Strain relief by inclined edge threading dislocations

1. Premises and conventions

A wurtzite film of thickness h grows along its c axis, which is the z axis. The level z = 0 is where the dislocations begin to incline, and the growing surface is at z = h. The derivation uses the following premises.

(a) The film lies on a thick support that keeps its lateral size and stays flat. Composition and temperature are uniform, so the unstressed lattice is the same at every height. Strains are small, and elasticity is linear.

(b) Edge threading dislocations run as straight lines from z = 0 to the surface. They neither react nor end within the film, and no other dislocations lie in it. Their density ρ is the number of lines crossing unit area of a horizontal plane.

(c) Each line makes the angle α with the z axis, with 0 < α < π/2. Its horizontal direction of lean is the unit vector u = (cos φ, sin φ, 0). The tangent, pointing upward, is t = u sin α + ẑ cos α.

(d) The Burgers vector has length b, lies in the basal plane and is perpendicular to u. Its sense is tied to the lean by

b⃗ = b u × ẑ = b (sin φ, −cos φ, 0).   (1)

(e) The lines are spread equally over the six symmetry directions φₖ = φ₀ + kπ/3, with k = 0, …, 5, and are distributed uniformly in the lateral directions.

The elastic distortion is βᵢⱼ = ∂uᵢ/∂xⱼ, where uᵢ is the local elastic displacement measured from the unstressed lattice. The elastic strain is its symmetric part, and tension is positive. The Burgers vector of a line is the integral of βᵢⱼdxⱼ around a closed circuit taken right-handed about t. Below, βᵢⱼ(z) denotes the average over lateral position, and ⟨…⟩ denotes the average over the six directions.

At z = 0 the film has the equibiaxial elastic strain ε₀, without shear or rotation:

βₓₓ(0) = βᵧᵧ(0) = ε₀,   βₓᵧ(0) = βᵧₓ(0) = 0.

2. Number of lines crossing a vertical plane

Consider one direction of lean, with density ρₖ = ρ/6. A line that starts at (X, Y) on the base is found at height z at

x = X + z tan α cos φₖ,   y = Y + z tan α sin φₖ.

Take a vertical rectangle in the plane y = 0, with width w along x and heights from z₁ to z₂. A line that crosses it at (x, z) started at

X = x − z tan α cos φₖ,   Y = −z tan α sin φₖ.

The Jacobian of (X, Y) with respect to (x, z) is −tan α sin φₖ. Its magnitude converts area on the rectangle into area on the base. The lines cross toward +y if sin φₖ > 0 and toward −y if sin φₖ < 0. Counting the first as positive and the second as negative gives the mean net number

nₖ = ρₖ w (z₂ − z₁) tan α sin φₖ.   (2)

By the same argument, a rectangle of width w along y in a plane of constant x is crossed toward +x by the mean net number

mₖ = ρₖ w (z₂ − z₁) tan α cos φₖ.   (3)

3. Circuit around the first rectangle

A right-handed circuit about +y runs up the side at small x, along +x at height z₂, down the side at large x, and along −x at height z₁. Average the circuit integral over lateral translations of the rectangle. The two vertical sides then contribute equal and opposite amounts, because the averaged distortion does not depend on x or y. The horizontal sides leave

w [βᵢₓ(z₂) − βᵢₓ(z₁)] = Σₖ nₖ bᵢₖ,

where bᵢₖ is the i component of the Burgers vector for direction k. Inserting (1) and (2), dividing by w(z₂ − z₁) and letting z₂ approach z₁ gives

dβₓₓ/dz = bρ tan α ⟨sin²φ⟩,   (4)
dβᵧₓ/dz = −bρ tan α ⟨sin φ cos φ⟩.   (5)

4. Circuit around the second rectangle

A right-handed circuit about +x runs along +y at height z₁, up the side at large y, along −y at height z₂, and down the side at small y. The vertical sides again cancel, and

w [βᵢᵧ(z₁) − βᵢᵧ(z₂)] = Σₖ mₖ bᵢₖ.

With (1) and (3) this becomes

dβₓᵧ/dz = −bρ tan α ⟨sin φ cos φ⟩,   (6)
dβᵧᵧ/dz = bρ tan α ⟨cos²φ⟩.   (7)

The minus sign from the order of the horizontal sides cancels the minus sign of the y component in (1). Both normal strains therefore change in the same sense.

5. Average over the symmetry directions

The averages follow from the geometric sum

Σₖ exp(2iφₖ) = exp(2iφ₀) Σₖ exp(2πik/3) = 0,

because k = 0, …, 5 runs twice through the three cube roots of unity. Its real and imaginary parts give ⟨cos 2φ⟩ = ⟨sin 2φ⟩ = 0. Hence

⟨sin²φ⟩ = ⟨cos²φ⟩ = 1/2,   ⟨sin φ cos φ⟩ = 0.   (8)

The result does not depend on φ₀. The six Burgers vectors also add to zero, so a horizontal circuit encloses no net Burgers vector on average. This agrees with the lateral uniformity used in the two vertical circuits.

Inserting (8) in (4) to (7) leaves the in-plane shear and rotation at zero and gives

dβₓₓ/dz = dβᵧᵧ/dz = (1/2) bρ tan α.   (9)

Integration from the base yields the equibiaxial elastic strain

ε(z) = ε₀ + (1/2) bρ z tan α.   (10)

6. Mechanical equilibrium

The averaged stress depends on z alone. Without body forces, equilibrium therefore requires dσᵢ_z/dz = 0 for each component i, where σᵢ_z is the stress on a horizontal plane. The free surface sets these components to zero at z = h, and hence at every height. For the normal component, hexagonal elasticity gives

σ_zz = 2C₁₃ε + C₃₃ε_zz = 0,   so   ε_zz = −2C₁₃ε/C₃₃.

The vertical strain adjusts to the in-plane strain and leaves (10) unchanged. The in-plane stress is

σₓₓ = σᵧᵧ = Mε,   M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃.   (11)

A dislocation-free crystal under the uniform equibiaxial in-plane strain ε, with σ_zz = 0 and no shear, has the elastic energy density (1/2)(σₓₓε + σᵧᵧε) = Mε². It is positive for every nonzero ε in a mechanically stable crystal, so M > 0. Tensile strain thus means tensile stress.

7. Relief at the surface and on average

The strain relieved at height z is ε(z) − ε₀. At the surface it is

Δε_top = (1/2) bρh tan α.   (12)

Its average through the thickness is

Δε_mean = (1/h) ∫₀ʰ (1/2) bρz tan α dz = (1/4) bρh tan α.   (13)

The average is half the surface value because the relief grows linearly from zero at the base.

The sign follows from (1). The added strain is tensile, so it relieves an initially compressive film. Reversing the lean at fixed Burgers vector reverses u in (2) and (3), and the added strain becomes compressive. Two lines with opposite Burgers vectors must therefore lean in opposite directions if both are to relieve compression.

For ε₀ = −e with e > 0, setting (10) to zero gives the thickness at which the growing surface passes from compression to tension:

h_s = 2e/(bρ tan α).   (14)

The mean strain is −e + Δε_mean. By (13) it vanishes at

h_m = 4e/(bρ tan α) = 2h_s.   (15)

Between h_s and h_m the surface is in tension while the mean strain is still compressive. Beyond h_m both are tensile.

8. Illustration: a silicon-doped GaN model film

Consider a model of a silicon-doped GaN film at its growth temperature. The doping enters through the assumed inclination α = 15°. The other assumed parameters are a Burgers length b = 0.32 nm, a dislocation density ρ = 3 × 10⁹ cm⁻² and an initial compressive strain of magnitude e = 0.1 %. The film is grown to the given thickness h = 2000 nm.

Equation (12) gives a relief at the surface of

Δε_top = 0.257 %,

and (13) gives a mean relief of

Δε_mean = 0.129 %.

Adding the initial strain −e leaves an elastic strain of 0.157 % at the surface and 0.0286 % on average. Both are positive, so the finished model film is in tension at its surface and in the mean.

Equations (14) and (15) locate the two changes of sign during growth. The surface becomes tensile at h_s = 778 nm, and the mean strain becomes tensile at h_m = 1560 nm. Both thicknesses are reached before growth ends.

The plot below shows the elastic strain at the growing surface and the mean strain of the film against the thickness h reached during growth, with α = 15°, b = 0.32 nm, ρ = 3 × 10⁹ cm⁻² and e = 0.1 % held fixed. Both lines start at −e, but the surface strain rises twice as fast as the mean. Between h_s and h_m the surface is therefore already in tension while the mean strain is still compressive.

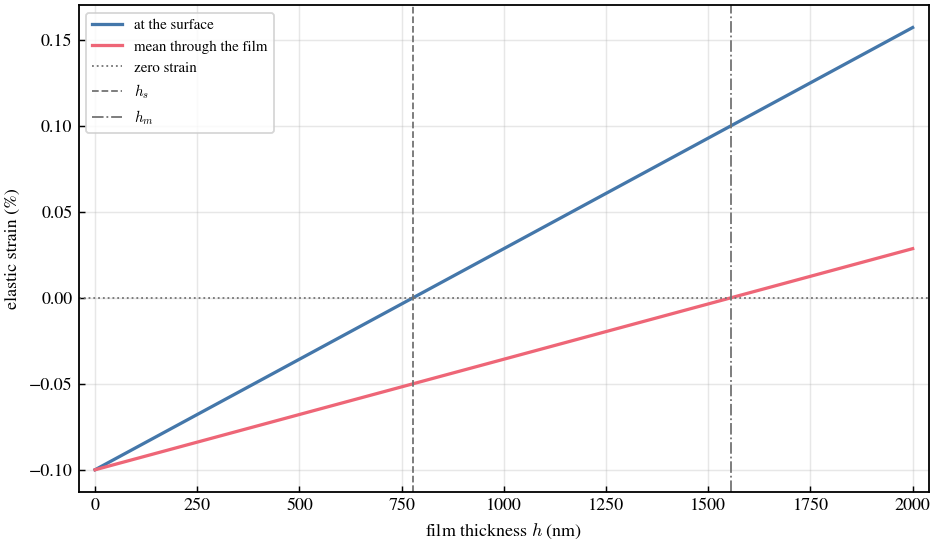

